\section*{How many three-phase fields does a metal--III--V isotherm have?}

\textbf{Question.} I am planning contacts to GaAs and want to lay out the isothermal section of Pd--Ga--As for a case with two ternary phases. I was told that a nondegenerate section with $b$ binary and $t$ ternary line compounds, and no solid solubility, contains exactly $1+b+2t$ three-phase triangles and $b+3t$ interior tie lines. Why do these numbers not depend on which phases are joined by tie lines? And what exactly does ``nondegenerate'' have to mean?

\bigskip
\textbf{Answer.} Both counts follow from two facts. Minimising the Gibbs energy cuts the section into triangles whose vertices are the phases, and the angles of those triangles can be added up in two ways. The free energies decide which phases are joined, while the angle sum fixes how many triangles there are.

\subsection*{Premises and conventions}

Temperature and pressure are fixed, and interface and strain energies are left out. A composition is a triple of atomic fractions $\mathbf{x}=(x_{\mathrm{Pd}},x_{\mathrm{Ga}},x_{\mathrm{As}})$ with non-negative entries and sum 1. These triples fill an equilateral triangle, the section. Phase $i$ has composition $\mathbf{p}_i$ and Gibbs energy $g_i$ per atom. I assume the following.

\begin{enumerate}
\item Each phase has one fixed composition. There is one phase at each corner (the elements), $b$ phases strictly inside the sides (binary compounds) and $t$ phases strictly inside the section (ternary compounds).
\item Each phase is strictly stable: $g_i$ is lower than the Gibbs energy per atom of every mixture of the other phases with the same overall composition $\mathbf{p}_i$.
\item The section is nondegenerate, in the sense defined below: no more than three phases share one set of equilibrium chemical potentials.
\end{enumerate}

To make the third premise precise, let $\boldsymbol{\mu}=(\mu_{\mathrm{Pd}},\mu_{\mathrm{Ga}},\mu_{\mathrm{As}})$ be a set of chemical potentials per atom. I call it \emph{supporting} if
\begin{equation}
g_i-\boldsymbol{\mu}\cdot\mathbf{p}_i\ \ge 0\qquad\text{for every phase } i .
\label{eq:support}
\end{equation}
Plotted over the section, $\boldsymbol{\mu}\cdot\mathbf{x}$ is a plane that lies nowhere above a phase point $(\mathbf{p}_i,g_i)$. A phase with equality in (\ref{eq:support}) is \emph{touched} by the plane. Nondegenerate means that no supporting plane touches more than three phases.

\subsection*{Step 1: the equilibrium fields are triangles}

Let a fraction $n_i\ge 0$ of the atoms sit in phase $i$. For overall composition $\mathbf{x}$, equilibrium minimises
\begin{equation}
G=\sum_i n_i g_i,\qquad \sum_i n_i\mathbf{p}_i=\mathbf{x},\qquad \sum_i n_i=1 .
\end{equation}
The minimum, as a function of $\mathbf{x}$, is the lower boundary of the convex hull of the points $(\mathbf{p}_i,g_i)$. For finitely many points this boundary consists of finitely many flat polygons. Each polygon lies in a supporting plane and is the convex hull of the points which that plane touches. Since the three elements are among the phases, the projections of the polygons cover the whole section.

For any supporting plane and any mixture,
\begin{equation}
G-\boldsymbol{\mu}\cdot\mathbf{x}=\sum_i n_i\,(g_i-\boldsymbol{\mu}\cdot\mathbf{p}_i)\ \ge 0 ,
\label{eq:gap}
\end{equation}
with equality if and only if every phase present is touched.

A polygon of positive area needs at least three touched phases, and premise 3 allows no more than three. Every polygon is therefore a triangle with phases at its three vertices. At a composition inside it, (\ref{eq:gap}) says that the equilibrium mixture contains touched phases only. The three fractions $n_i$ are then the barycentric coordinates of $\mathbf{x}$, which are unique and all positive. So each triangle is a three-phase field.

\subsection*{Step 2: the triangles fit together edge to edge}

The angle count needs two properties of this tiling.

\emph{Every phase is a vertex, and it lies in no triangle except as a vertex.} The triangles cover the section, so $\mathbf{p}_i$ lies in at least one of them. Take any triangle that contains it, with plane $\boldsymbol{\mu}$. The minimum Gibbs energy at $\mathbf{p}_i$ is $\boldsymbol{\mu}\cdot\mathbf{p}_i$, because $\mathbf{p}_i$ is a mixture of the touched vertices. By premise 2 the minimum is also $g_i$. Hence phase $i$ is touched, and the touched phases are the vertices.

\emph{Two different triangles meet, if at all, in a common vertex or a common edge.} Let $\mathbf{x}$ lie in both triangles, with planes $\boldsymbol{\mu}$ and $\boldsymbol{\mu}'$. Write $\mathbf{x}$ as a mixture of the vertices of the first triangle. This mixture has the minimum Gibbs energy, which also equals $\boldsymbol{\mu}'\cdot\mathbf{x}$. Applying (\ref{eq:gap}) with $\boldsymbol{\mu}'$ shows that every vertex present in the mixture is touched by $\boldsymbol{\mu}'$ too, and so is a vertex of the second triangle. Thus $\mathbf{x}$ lies in the convex hull of the shared vertices. Different triangles share at most two vertices, so this hull is a point or an edge.

\subsection*{Step 3: counting triangles by their angles}

Let $T$ be the number of triangles. Their angles sum to $\pi T$. Now collect the same angles phase by phase.

\begin{itemize}
\item Around a ternary compound, a small disc lies inside the section. By step 2, every triangle that reaches the compound has a vertex there, and the triangles do not overlap. Their angles fill the disc and contribute $2\pi$.
\item Around a binary compound, the section covers a half disc. The angles there contribute $\pi$.
\item At the three corners, the angles add up to those of the section itself, which contribute $\pi$ in total.
\end{itemize}

Equating the two sums gives
\begin{equation}
\pi T=\pi+\pi b+2\pi t
\quad\Longrightarrow\quad
\boxed{T=1+b+2t}\, .
\label{eq:T}
\end{equation}
A new ternary compound adds twice as many triangles as a new binary compound because it is surrounded by a full turn instead of a half turn.

\subsection*{Step 4: counting the interior tie lines}

An interior tie line is a triangle edge that runs through the inside of the section; its end points may lie on the border. Let $L$ be the number of such edges. Each has a triangle on either side, and by step 2 it is a complete edge of both.

The remaining edges lie on the border. A side of the section that carries $k$ binary compounds is divided into $k+1$ edges. Summed over the three sides this gives $b+3$ border edges, each belonging to one triangle.

The $T$ triangles have $3T$ edges when each triangle is counted separately. This count includes every interior edge twice and every border edge once:
\begin{equation}
3T=2L+(b+3).
\end{equation}
Inserting (\ref{eq:T}),
\begin{equation}
L=\frac{3(1+b+2t)-(b+3)}{2}
\quad\Longrightarrow\quad
\boxed{L=b+3t}\, .
\label{eq:L}
\end{equation}

Euler's relation for a triangulated disc, vertices minus edges plus triangles equal to 1, provides a check:
\begin{equation}
(3+b+t)-\big[(b+3)+(b+3t)\big]+(1+b+2t)=1 .
\end{equation}

\subsection*{What nondegeneracy does}

Drop premise 3 and keep the other two. A supporting plane may then touch $k>3$ phases. By premise 2 none of them is a mixture of the others, so they form a convex $k$-gon with a phase at every vertex. Its angles sum to $(k-2)\pi$. The arguments of step 2 still show that the polygons fit together edge to edge, and the angle count becomes
\begin{equation}
\sum_{\text{fields}}(k-2)=1+b+2t .
\end{equation}
A four-phase quadrilateral thus takes the place of two triangles and removes one interior tie line, its diagonal. This is the situation at a temperature where the two pairs of opposite phases have equal Gibbs energy at the crossing point of the diagonals.

The condition concerns energies, not the positions of the compounds in the section. Three phases may lie on one straight line in composition without spoiling the count, as the following example shows.

\subsection*{Illustration: a model Pd--Ga--As section with two ternary phases}

Take $t=2$ and an assumed number of binary compounds, $b=4$. The compounds and their Gibbs energies of formation per atom are assumed parameters of a model, with the elements as the zero of energy:

\begin{center}
\begin{tabular}{lll}
Phase & $(x_{\mathrm{Pd}},x_{\mathrm{Ga}},x_{\mathrm{As}})$ & assumed $g$ (meV/atom)\\ \hline
Pd$_2$Ga & $(2/3,\,1/3,\,0)$ & $-500$\\
PdGa & $(1/2,\,1/2,\,0)$ & $-550$\\
PdAs$_2$ & $(1/3,\,0,\,2/3)$ & $-300$\\
GaAs & $(0,\,1/2,\,1/2)$ & $-400$\\
Pd$_2$GaAs & $(1/2,\,1/4,\,1/4)$ & $-480$\\
Pd$_4$GaAs & $(2/3,\,1/6,\,1/6)$ & $-400$
\end{tabular}
\end{center}

The formulas predict
\begin{equation}
T=1+b+2t=9,\qquad L=b+3t=10 .
\end{equation}

To confirm this from the energies, consider the candidate triangle GaAs--PdGa--Pd$_2$GaAs. Its plane must touch all three phases:
\begin{align}
\mu_{\mathrm{Ga}}+\mu_{\mathrm{As}}&=2g_{\mathrm{GaAs}},\\
\mu_{\mathrm{Pd}}+\mu_{\mathrm{Ga}}&=2g_{\mathrm{PdGa}},\\
2\mu_{\mathrm{Pd}}+\mu_{\mathrm{Ga}}+\mu_{\mathrm{As}}&=4g_{\mathrm{Pd_2GaAs}} .
\end{align}
Subtracting the first equation from the third gives $\mu_{\mathrm{Pd}}$, and the other two potentials follow in turn:
\begin{align}
\mu_{\mathrm{Pd}}&=2g_{\mathrm{Pd_2GaAs}}-g_{\mathrm{GaAs}}=-560\ \text{meV},\\
\mu_{\mathrm{Ga}}&=2g_{\mathrm{PdGa}}-\mu_{\mathrm{Pd}}=-540\ \text{meV},\\
\mu_{\mathrm{As}}&=2g_{\mathrm{GaAs}}-\mu_{\mathrm{Ga}}=-260\ \text{meV}.
\end{align}
The excess $g_i-\boldsymbol{\mu}\cdot\mathbf{p}_i$ of PdAs$_2$ above this plane is $60$ meV/atom. The smallest excess among all six phases outside the triangle is $53.3$ meV/atom. It is positive, so the triangle is a three-phase field.

The same calculation for every field gives the next table. The area fraction of a triangle is $|\det(\mathbf{p}_1,\mathbf{p}_2,\mathbf{p}_3)|$. Indeed, because each composition sums to 1, this determinant equals the one formed from the two edge vectors in the coordinates $(x_{\mathrm{Ga}},x_{\mathrm{As}})$, and it is 1 for the whole section.

\begin{center}
\begin{tabular}{lll}
Three-phase field & area fraction & smallest excess (meV/atom)\\ \hline
Pd, Pd$_2$Ga, Pd$_4$GaAs & 0.0556 & 120\\
Pd, Pd$_4$GaAs, PdAs$_2$ & 0.111 & 120\\
Pd$_4$GaAs, PdAs$_2$, Pd$_2$GaAs & 0.0556 & 30\\
Pd$_4$GaAs, Pd$_2$GaAs, Pd$_2$Ga & 0.0278 & 60\\
Pd$_2$GaAs, Pd$_2$Ga, PdGa & 0.0417 & 53.3\\
Pd$_2$GaAs, PdGa, GaAs & 0.125 & 53.3\\
Pd$_2$GaAs, GaAs, PdAs$_2$ & 0.167 & 45\\
PdGa, Ga, GaAs & 0.250 & 233\\
GaAs, As, PdAs$_2$ & 0.167 & 170
\end{tabular}
\end{center}

Every excess is positive, so each plane is supporting and touches three phases only. Every phase appears as a vertex in the table, which makes it strictly stable: by (\ref{eq:gap}), a mixture of other phases could match its energy only by using the other two vertices, and their tie line does not pass through it. The area fractions before rounding sum to 1, so the fields cover the section and the list is complete. It contains $9$ triangles, as predicted.

The interior tie lines are the edges that occur twice in the table:
\begin{itemize}
\item from Pd$_4$GaAs to Pd, Pd$_2$Ga, PdAs$_2$ and Pd$_2$GaAs;
\item from Pd$_2$GaAs to Pd$_2$Ga, PdGa, PdAs$_2$ and GaAs;
\item from GaAs to PdGa and PdAs$_2$.
\end{itemize}
These are $10$ lines, again as predicted. Pd, Pd$_4$GaAs, Pd$_2$GaAs and GaAs all lie on the straight line $x_{\mathrm{Ga}}=x_{\mathrm{As}}$, and the count holds all the same.

The palladium fraction $x_{\mathrm{Pd}}$ is varied in the plot along this line, from GaAs to Pd, with the model energies of the table held fixed. The equilibrium energy consists of three straight pieces, the tie lines GaAs--Pd$_2$GaAs, Pd$_2$GaAs--Pd$_4$GaAs and Pd$_4$GaAs--Pd, which meet at the two ternary compounds. An unreacted mixture of Pd and GaAs lies above it at every composition between the end points, so these two phases share no tie line.

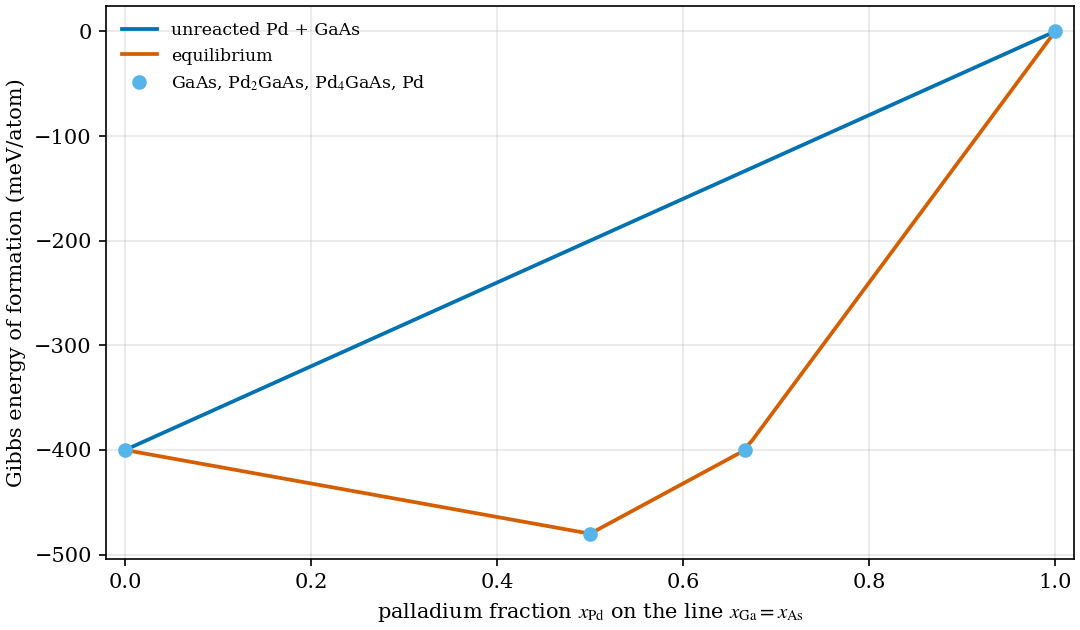

For a contact, the list also tells which pairs can coexist. There is no tie line between Pd and GaAs. In this model, the reaction
\begin{equation}
2\,\mathrm{Pd}+\mathrm{GaAs}\longrightarrow \mathrm{Pd_2GaAs}
\end{equation}
lowers the Gibbs energy by $\tfrac12 g_{\mathrm{GaAs}}-g_{\mathrm{Pd_2GaAs}}=280$ meV per atom, since half of the atoms start in Pd and half in GaAs. The compounds of palladium that share a tie line with GaAs are Pd$_2$GaAs, PdGa and PdAs$_2$. Other energies can change this list of partners, but as long as the three premises hold with the same $b$ and $t$, the section keeps its $9$ triangles and $10$ interior tie lines.